\textbf{Problem.} Model LiH, with fixed nuclei, by four real orthonormal canonical Hartree--Fock orbitals, $f\psi_n=e_n\psi_n$. The lithium core orbital $\psi_1$ and the bond orbital $\psi_2$ (indices $i,j$) are doubly occupied; $\psi_3,\psi_4$ (indices $a,b$) are virtual. Assume $e_1=-68$ eV, $e_2=-8$ eV, $e_3=4$ eV and $e_4=50$ eV. The electron repulsion is $g=E_{\mathrm h}a_0/r_{12}$, or $r_{12}^{-1}$ in atomic units. Assume these integrals $K^{ij}_{ab}=\langle\psi_a(1)\psi_b(2)|g|\psi_i(1)\psi_j(2)\rangle$, in eV:
\begin{equation*}
\begin{array}{c|cccc}
ij & ab=33 & 34 & 43 & 44\\ \hline
11 & 0.3 & 0.5 & 0.5 & 8\\
22 & 3 & 0.3 & 0.3 & 1.5\\
12 & 0.2 & 0.1 & 0.5 & 0.7
\end{array}
\end{equation*}
Find the model's pair energies and its second-order M{\o}ller--Plesset energy $E_2$.

\textbf{Solution.}

\emph{Why pairs appear.} Split the spin-free Hamiltonian as $H_0+V$, with $H_0=\sum_k f_k$ summed over electrons. Let $\Phi$ be the Hartree--Fock determinant, $H_0\Phi=E_0\Phi$ and $E_1=\langle\Phi|V|\Phi\rangle$. The first-order function $\Psi_1$, taken orthogonal to $\Phi$, satisfies
\begin{equation}
(H_0-E_0)\Psi_1=-(V-E_1)\Phi,\qquad E_2=\langle\Phi|V|\Psi_1\rangle .
\end{equation}
Since $V$ moves at most two electrons and Brillouin's theorem removes single substitutions, $(V-E_1)\Phi$ consists of double substitutions. By the Slater--Condon rules, each normalised antisymmetrised pair $\chi$ of occupied spin orbitals is replaced in turn by $q_1q_2g\chi$, where $q=1-p$ and $p=\sum_i|\psi_i\rangle\langle\psi_i|$.

\emph{Why they decouple.} With canonical orbitals, each determinant is an eigenfunction of $H_0$. Hence $H_0-E_0$ does not mix different vacated pairs, and acts on the replacing function as $D=f_1+f_2-e_i-e_j$. The virtual levels lie above the occupied ones, so $D$ is positive and invertible on the range of $q_1q_2$. Each $\chi$ contributes $-\langle\chi|g\,q_1q_2D^{-1}q_1q_2\,g|\chi\rangle$ to $E_2$.

\emph{Where the factor 3 comes from.} At fixed $i,j$ the sum over $\chi$ is a trace, so a spin-adapted basis may be used. For $i=j$ there is one singlet ($s=0$). For $i<j$ the four $\chi$ recombine into one singlet and three triplet components ($s=1$). Their normalised spatial parts are
\begin{equation}
\phi_{ij}^s=\frac{\psi_i(1)\psi_j(2)+(-1)^s\psi_j(1)\psi_i(2)}{\sqrt{2(1+\delta_{ij})}} .
\end{equation}
As $f$, $g$ and $q$ are spin-free, the triplet components contribute equally. This gives Sinano\u{g}lu's pair equations and the energy:
\begin{equation}
(f_1+f_2-e_i-e_j)\,\tau_{ij}^s=-q_1q_2\,g\,\phi_{ij}^s,\qquad p_1\tau_{ij}^s=p_2\tau_{ij}^s=0,
\label{eq:pair}
\end{equation}
\begin{equation}
E_2=\sum_{i\le j}\epsilon_{ij}^0+3\sum_{i<j}\epsilon_{ij}^1,\qquad
\epsilon_{ij}^s=\langle\phi_{ij}^s|g|\tau_{ij}^s\rangle .
\label{eq:energy}
\end{equation}
The second condition in (\ref{eq:pair}), strong orthogonality, is needed: $D\phi_{ij}^s=0$, so the first leaves a multiple of $\phi_{ij}^s$ undetermined.

\emph{How to solve them.} In the model, $q$ projects onto $\psi_3,\psi_4$. Insert $\tau_{ij}^s=\sum_{ab}t_{ab}\psi_a(1)\psi_b(2)$, with $a,b$ running independently, and project (\ref{eq:pair}) onto each product:
\begin{equation}
t_{ab}=-\frac{v_{ab}}{\Delta_{ab}},\qquad
v_{ab}=\frac{K^{ij}_{ab}+(-1)^sK^{ij}_{ba}}{\sqrt{2(1+\delta_{ij})}},\qquad
\Delta_{ab}=e_a+e_b-e_i-e_j .
\end{equation}
The amplitudes $t_{ab}$ are dimensionless. Because $v_{43}=(-1)^sv_{34}$, the mixed term counts twice:
\begin{equation}
\epsilon_{ij}^s=-\frac{v_{33}^2}{\Delta_{33}}-\frac{2v_{34}^2}{\Delta_{34}}-\frac{v_{44}^2}{\Delta_{44}}\le 0 .
\end{equation}

\emph{The numbers.} For the triplet $v_{33}=v_{44}=0$, leaving
\begin{equation}
\epsilon_{12}^1=-\frac{2\,(-0.283\ \mathrm{eV})^2}{130\ \mathrm{eV}}=-1.23\ \mathrm{meV}.
\end{equation}
With $v$ and $\Delta$ in eV, the four pairs give
\begin{equation*}
\begin{array}{cc|ccc|ccc|r}
ij & s & v_{33} & v_{34} & v_{44} & \Delta_{33} & \Delta_{34} & \Delta_{44} & \epsilon_{ij}^s/\mathrm{meV}\\ \hline
11 & 0 & 0.300 & 0.500 & 8 & 144 & 190 & 236 & -274.44\\
22 & 0 & 3 & 0.300 & 1.50 & 24 & 70 & 116 & -396.97\\
12 & 0 & 0.283 & 0.424 & 0.990 & 84 & 130 & 176 & -9.29\\
12 & 1 & 0 & -0.283 & 0 & 84 & 130 & 176 & -1.23
\end{array}
\end{equation*}
Equation (\ref{eq:energy}) then yields
\begin{equation}
E_2=-\bigl(274.44+396.97+9.29+3\times 1.23\bigr)\ \mathrm{meV}=-684.4\ \mathrm{meV}.
\end{equation}
The core and bond pairs, $11$ and $22$, supply 98.1\% of the model's $E_2$. The bond pair contributes more than the core pair despite its smaller $\sum_{ab}v_{ab}^2$, because its denominators are smaller.

The bond pair is far more sensitive than the core pair to the lower virtual level, as the plot of the contributions to $-E_2$ against $e_3$ shows, with the integrals, the occupied levels and $e_4=50$ eV held fixed. Its main term, $v_{33}^2/\Delta_{33}$, falls as $e_3$ rises, whereas the core pair is dominated by $v_{44}^2/\Delta_{44}$ and hardly changes, so the core pair gives the larger contribution above $e_3\approx9.8$ eV. The core–bond pairs remain small throughout.

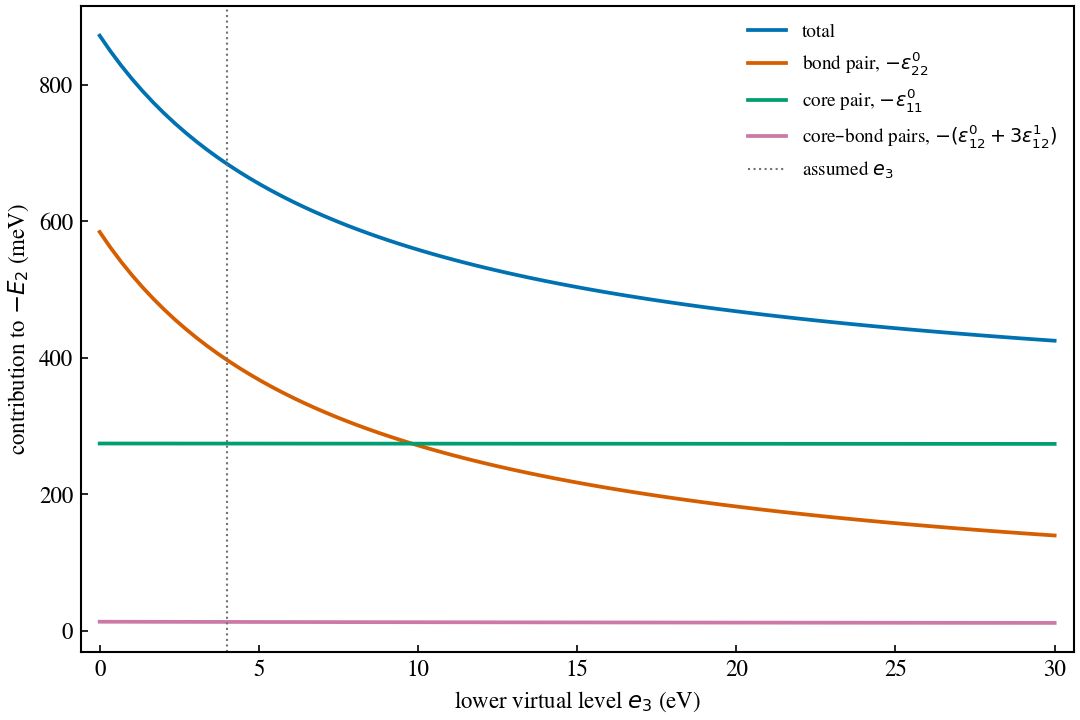

